\section*{Collinear damping of longitudinal sound with lifetime broadening}

\subsection*{Result}

A longitudinal sound wave of angular frequency $\omega$ travels through an isotropic crystal at temperature $T$. It is damped by the process L + L $\to$ L, in which a thermal longitudinal phonon absorbs a quantum of the wave and becomes another longitudinal phonon. If the thermal phonons have relaxation time $\tau$ and group velocity $v(1-\eta)$, the energy of the wave decays at the rate
\begin{equation}
\Gamma=\frac{\pi^2\gamma^2\,\omega\,(k_BT)^4}{15\,\rho\,v^5\hbar^3}\,
\bigl[\arctan(2\omega\tau)-\arctan(\omega\tau\eta)\bigr].
\label{main}
\end{equation}
Here $\rho$ is the mass density, $v$ the speed of long longitudinal waves, $\gamma$ the Gr\"uneisen parameter defined below, and $\eta=(v-v_g)/v$ the relative group-velocity deficit of the thermal phonons. The amplitude attenuation per unit length is $\alpha=\Gamma/(2v)$.

Two limits follow for $\omega\tau\gg1$ and $\eta\ll1$:
\begin{equation}
\Gamma\to\frac{\pi^3\gamma^2\omega(k_BT)^4}{30\rho v^5\hbar^3}\quad(\omega\tau\eta\ll1),
\qquad
\Gamma\to\frac{\pi^2\gamma^2(k_BT)^4}{15\rho v^5\hbar^3\,\tau\eta}\quad(\omega\tau\eta\gg1).
\label{limits}
\end{equation}
The first is proportional to $\omega T^4$. The second is independent of $\omega$. When the deficit grows as the square of the phonon wave number, $\eta$ scales as $T^2$ and the second limit becomes proportional to $T^2/\tau$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The wave has strain $S=S_0\cos(qx-\omega t)$ with $\omega=vq$. Positions and wave vectors refer to the unstrained crystal.
\item A slowly varying strain shifts the frequency of a longitudinal phonon of wave vector $\mathbf k$ from $\omega_k$ to $\Omega=\omega_k(1-\gamma S)$. One constant $\gamma$ serves for all directions of $\mathbf k$.
\item The wave is long and its quanta are small: $q\ll k$ and $\hbar\omega\ll k_BT$ for the thermal phonons.
\item Thermal phonons relax towards the Bose--Einstein occupation $n(\Omega)=1/(e^{\hbar\Omega/k_BT}-1)$ at the local frequency, with one relaxation time $\tau$.
\item The deficit is small and positive, $0\le\eta\ll1$. Terms of first order in $\eta$ are dropped unless $\eta$ is multiplied by $\omega\tau$.
\item The damping is weak, $\Gamma\ll\omega$, and is calculated to order $S_0^2$.
\end{enumerate}

A prime on $n$ denotes $\partial n/\partial\omega_k$, which is negative. The cosine of the angle $\theta$ between $\mathbf k$ and the direction of the wave is $\mu$.

\subsection*{Proof}

\paragraph{Step 1: sharp levels.}
For $q\ll k$ the frequency shift of premise 2 corresponds to the coupling
\begin{equation}
H'=-\frac{\gamma\hbar S_0}{2}\sum_{\mathbf k}\sqrt{\omega_k\omega_{|\mathbf k+\mathbf q|}}
\left(a^\dagger_{\mathbf k+\mathbf q}a_{\mathbf k}e^{-i\omega t}+\text{h.c.}\right).
\end{equation}
For $q\to0$ and $\omega\to0$ the two terms add up to $-\gamma\hbar\omega_kS_0\,a^\dagger_{\mathbf k}a_{\mathbf k}$ for each mode, as premise 2 requires.

The upward transition $\mathbf k\to\mathbf k+\mathbf q$ carries the factor $n_{\mathbf k}(n_{\mathbf k+\mathbf q}+1)$, and the reverse transition carries $n_{\mathbf k+\mathbf q}(n_{\mathbf k}+1)$. Their difference is $n_{\mathbf k}-n_{\mathbf k+\mathbf q}$. At energy conservation and for $\hbar\omega\ll k_BT$ it equals $-\omega n'$. Each net upward transition removes $\hbar\omega$ from the wave, so the golden rule gives the power lost per mode as
\begin{equation}
p=\hbar\omega\,\frac{2\pi}{\hbar}\left(\frac{\gamma\hbar\omega_kS_0}{2}\right)^2(-\omega n')\,\frac{\delta(\Delta)}{\hbar}
=\frac{\pi}{2}\hbar\gamma^2\omega^2\omega_k^2S_0^2(-n')\,\delta(\Delta).
\label{golden}
\end{equation}
The frequency mismatch $\Delta$ follows from expanding $\omega_{|\mathbf k+\mathbf q|}-\omega_k=v_gq\mu$ to first order in $q$:
\begin{equation}
\Delta=\omega-v_gq\mu=\omega\,[1-(1-\eta)\mu].
\label{mismatch}
\end{equation}
Since $\mu\le1$, the mismatch is at least $\omega\eta$. For $\eta>0$ it never vanishes, and sharp levels give no L + L $\to$ L damping.

\paragraph{Step 2: the finite lifetime.}
Let $N(\mathbf r,\mathbf k,t)$ be the phonon occupation. With premise 4 it obeys
\begin{equation}
\frac{\partial N}{\partial t}+\frac{\partial\Omega}{\partial\mathbf k}\cdot\frac{\partial N}{\partial\mathbf r}
-\frac{\partial\Omega}{\partial\mathbf r}\cdot\frac{\partial N}{\partial\mathbf k}
=-\frac{N-n(\Omega)}{\tau}.
\end{equation}
Write $N=n(\Omega)+g$. When the left side acts on $n(\Omega)$, the two gradient terms cancel and $n'\,\partial\Omega/\partial t$ remains. To first order in $S_0$, with $\partial\Omega/\partial t=-\gamma\omega_k\,\partial S/\partial t$, this leaves
\begin{equation}
\frac{\partial g}{\partial t}+v_g\mu\frac{\partial g}{\partial x}+\frac g\tau
=\gamma\omega_kn'\frac{\partial S}{\partial t}.
\label{kinetic}
\end{equation}
Put $S=\mathrm{Re}\,S_0e^{i(qx-\omega t)}$ and $g=\mathrm{Re}\,\hat g\,e^{i(qx-\omega t)}$. Then
\begin{equation}
\hat g=\frac{-i\omega\gamma\omega_kn'S_0}{1/\tau-i\Delta}.
\label{ghat}
\end{equation}

The wave does work on a phonon by changing its energy in time, so the mean power per mode is $\hbar\langle N\,\partial\Omega/\partial t\rangle$. The part $n(\Omega)\,\partial\Omega/\partial t$ is a time derivative of a periodic function and averages to zero. The amplitude of $\partial\Omega/\partial t$ is $i\omega\gamma\omega_kS_0$, and therefore
\begin{equation}
p=\frac{\hbar}{2}\,\mathrm{Re}\left[\hat g\,(i\omega\gamma\omega_kS_0)^*\right]
=\frac{\pi}{2}\hbar\gamma^2\omega^2\omega_k^2S_0^2(-n')\,L(\Delta),
\label{power}
\end{equation}
\begin{equation}
L(\Delta)=\frac1\pi\,\frac{1/\tau}{\Delta^2+1/\tau^2}.
\label{lorentz}
\end{equation}
Comparison with \eqref{golden} shows that the lifetime replaces $\delta(\Delta)$ by a Lorentzian of unit area. Its half width at half maximum is $1/\tau$ in angular frequency. For $\tau\to\infty$ the golden-rule result returns.

\paragraph{Step 3: from power to rate.}
The wave has displacement amplitude $S_0/q$ and velocity amplitude $vS_0$. Its mean kinetic and elastic energies are equal, so its energy density is $\rho v^2S_0^2/2$. Dividing the power per volume by this energy density gives
\begin{equation}
\Gamma=\frac{\pi\hbar\gamma^2\omega^2}{\rho v^2}
\int\frac{d^3k}{(2\pi)^3}\,\omega_k^2(-n')\,L(\Delta),
\qquad
\frac{d^3k}{(2\pi)^3}=\frac{k^2\,dk\,d\mu}{4\pi^2}.
\label{rateint}
\end{equation}
The integral covers one branch, the longitudinal one.

\paragraph{Step 4: the angle.}
By \eqref{mismatch}, $d\Delta=-\omega(1-\eta)\,d\mu$, and $\Delta$ runs from $\omega(2-\eta)$ at $\mu=-1$ to $\omega\eta$ at $\mu=1$. Hence
\begin{equation}
\int_{-1}^{1}L(\Delta)\,d\mu
=\frac{\arctan[(2-\eta)\omega\tau]-\arctan(\eta\omega\tau)}{\pi\omega(1-\eta)}.
\label{angle}
\end{equation}
Premise 5 turns $2-\eta$ into $2$ and $1-\eta$ into $1$. The product $\eta\omega\tau$ is kept, since it need not be small.

\paragraph{Step 5: the thermal phonons.}
Set $x=\hbar vk/(k_BT)$. To leading order in $\eta$, $\omega_k=vk$ and
\begin{equation}
-n'=\frac{\hbar}{k_BT}\,\frac{e^x}{(e^x-1)^2}=\frac{\hbar}{k_BT}\,\frac{1}{4\sinh^2(x/2)}.
\end{equation}
For $p\ge2$, one integration by parts and the Bose integral give
\begin{equation}
\int_0^\infty\frac{x^p\,dx}{4\sinh^2(x/2)}=p\int_0^\infty\frac{x^{p-1}dx}{e^x-1}=p!\,\zeta(p).
\label{bose}
\end{equation}
For $p=4$ this is $4\pi^4/15$. With a common $\eta$, \eqref{rateint} becomes
\begin{equation}
\Gamma=\frac{\gamma^2\omega(k_BT)^4}{4\pi^2\rho v^5\hbar^3}\cdot\frac{4\pi^4}{15}
\bigl[\arctan(2\omega\tau)-\arctan(\omega\tau\eta)\bigr],
\end{equation}
which is \eqref{main}. $\blacksquare$

\subsection*{Why the process is nearly collinear}

Let $\theta_h$ be the angle inside which half of the integral \eqref{angle} is collected. Halving the difference of the two arctangents gives
\begin{equation}
(1-\eta)\cos\theta_h=1-\frac{1}{\omega\tau}
\tan\left\{\frac{\arctan[(2-\eta)\omega\tau]+\arctan(\eta\omega\tau)}{2}\right\}.
\label{half}
\end{equation}
For $\eta=0$ and $\omega\tau\to\infty$ the braces tend to $\pi/4$, so $1-\cos\theta_h\to1/(\omega\tau)$ and $\theta_h\to\sqrt{2/(\omega\tau)}$. The contributing phonons then gather around the direction of the wave.

\subsection*{Limits and wave-number dependent deficit}

If $\omega\tau\gg1$ and $\omega\tau\eta\ll1$, the bracket in \eqref{main} tends to $\pi/2$, which gives the first limit in \eqref{limits}. If $\omega\tau\eta\gg1$, use $\arctan y=\pi/2-\arctan(1/y)$ for $y>0$. The bracket becomes $1/(\omega\tau\eta)-1/(2\omega\tau)$ to leading order. The second term is smaller than the first by the factor $\eta/2$ and is dropped by premise 5. This gives the second limit.

Now let the deficit depend on wave number as $\eta(k)=\ell^2k^2$, with a length $\ell$. This corresponds to the dispersion law $\omega_k=vk(1-\ell^2k^2/3)$, whose derivative is $v(1-\ell^2k^2)$. In terms of $x$,
\begin{equation}
\eta=\eta_Tx^2,\qquad \eta_T=\left(\frac{\ell k_BT}{\hbar v}\right)^2 .
\end{equation}
Steps 1 to 4 hold for each $k$, and the deficit stays under the thermal integral:
\begin{equation}
\Gamma=\frac{\gamma^2\omega(k_BT)^4}{4\pi^2\rho v^5\hbar^3}
\int_0^\infty\frac{x^4\,dx}{4\sinh^2(x/2)}
\bigl[\arctan(2\omega\tau)-\arctan(\omega\tau\eta_Tx^2)\bigr].
\label{full}
\end{equation}

For $\omega\tau\eta_T\gg1$ and $\eta_T\ll1$, the bracket tends to $1/(\omega\tau\eta_Tx^2)$ up to the dropped term. The inequality $\arctan(1/y)\le1/y$ supplies an integrable bound, so the limit may be taken under the integral. Equation \eqref{bose} with $p=2$ gives $\pi^2/3$, and
\begin{equation}
\Gamma\to\frac{\gamma^2(k_BT)^4}{12\rho v^5\hbar^3\tau\eta_T}
=\frac{\gamma^2(k_BT)^2}{12\,\rho v^3\hbar\,\ell^2\,\tau}.
\label{tsq}
\end{equation}
This is the frequency-independent $T^2/\tau$ law. A temperature dependence of $\tau$ multiplies it.

A single deficit for use in \eqref{main} is the mean of $\eta$ with the weight $x^4/\sinh^2(x/2)$. Equation \eqref{bose} with $p=6$ and $p=4$ gives
\begin{equation}
\bar\eta=\eta_T\,\frac{6!\,\zeta(6)}{4!\,\zeta(4)}=\frac{20\pi^2}{7}\,\eta_T .
\label{mean}
\end{equation}
The arctangent is concave for positive argument. By Jensen's inequality its mean is at most the arctangent of the mean, so \eqref{main} with $\eta=\bar\eta$ is a lower bound to \eqref{full}. Upper bounds follow from
\begin{equation}
\arctan(2\omega\tau)-\arctan y<\frac\pi2-\arctan y=\arctan\frac1y<\frac1y ,\qquad y>0.
\end{equation}
The middle expression is also below $\pi/2$. Hence \eqref{full} lies below both the dispersionless limit in \eqref{limits} and the value \eqref{tsq}.

\subsection*{Numerical illustration}

Consider a longitudinal wave of frequency 10 GHz in a model semiconductor crystal at 20 K. The parameters of the model are assumed: density 2500 kg/m$^3$, sound speed 8000 m/s, Gr\"uneisen parameter 1.0, thermal relaxation time 1.0 ns and dispersion length $\ell$ = 0.10 nm.

First check the premises. The ratio $\hbar\omega/(k_BT)$ is 0.0240. The dispersion parameter $\eta_T$ is 0.00107, and \eqref{mean} gives $\bar\eta$ = 0.0302. Both $\hbar\omega/(k_BT)$ and $\bar\eta$ are below one twentieth.

The products that enter the arctangents are $\omega\tau$ = 62.8 and $\omega\tau\bar\eta$ = 1.90. The bracket in \eqref{main} is then 0.477, and its prefactor is 2500 s$^{-1}$. The model's rates are:

\begin{center}
\begin{tabular}{lr}
Expression & $\Gamma$ (s$^{-1}$)\\
\hline
Equation \eqref{main} with $\bar\eta$ (lower bound) & 1190\\
Equation \eqref{full}, integrated over $x$ & 1730\\
Dispersionless limit in \eqref{limits} (upper bound) & 3930\\
Equation \eqref{tsq} (upper bound) & 4710
\end{tabular}
\end{center}

The integrated rate lies between the bounds, as derived. It corresponds to an amplitude attenuation $\alpha$ of 0.108 m$^{-1}$. With the single deficit $\bar\eta$, \eqref{half} places half of the angular weight within 15.0 degrees of the direction of the wave.

Keeping the deficit under the thermal integral, the step that gives \eqref{full}, joins the dispersionless limit to the $T^2/\tau$ law, as the plot of $\Gamma$ against $\tau$ shows for a wave of 10 GHz at 20 K, with $\rho$, $v$, $\gamma$ and $\ell$ as above. The integrated rate stays below both limits and approaches the $T^2/\tau$ law at long relaxation times. The single deficit $\bar\eta$ follows it closely at short $\tau$ but falls well below it at long $\tau$.

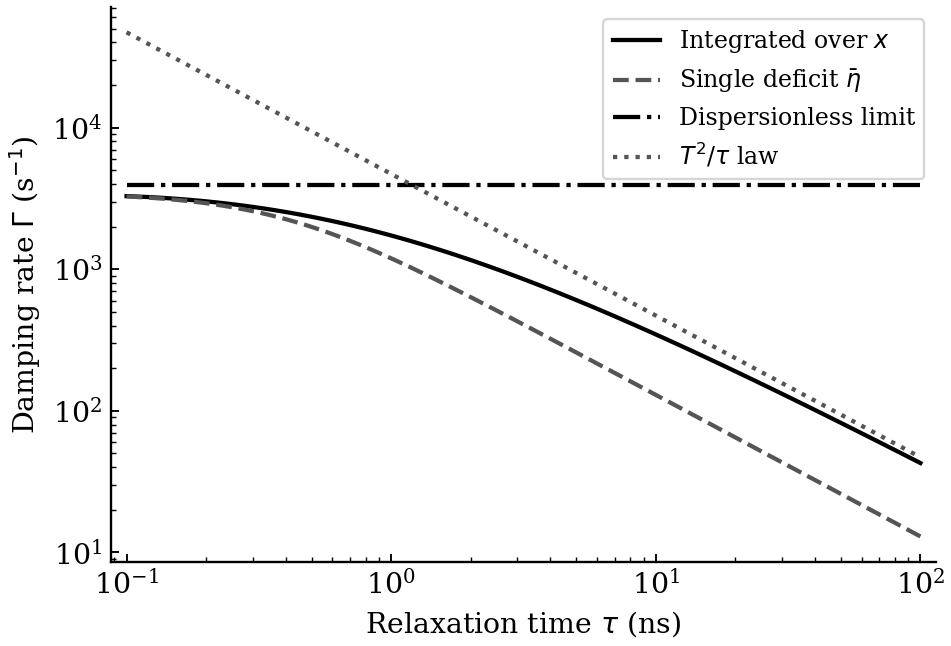

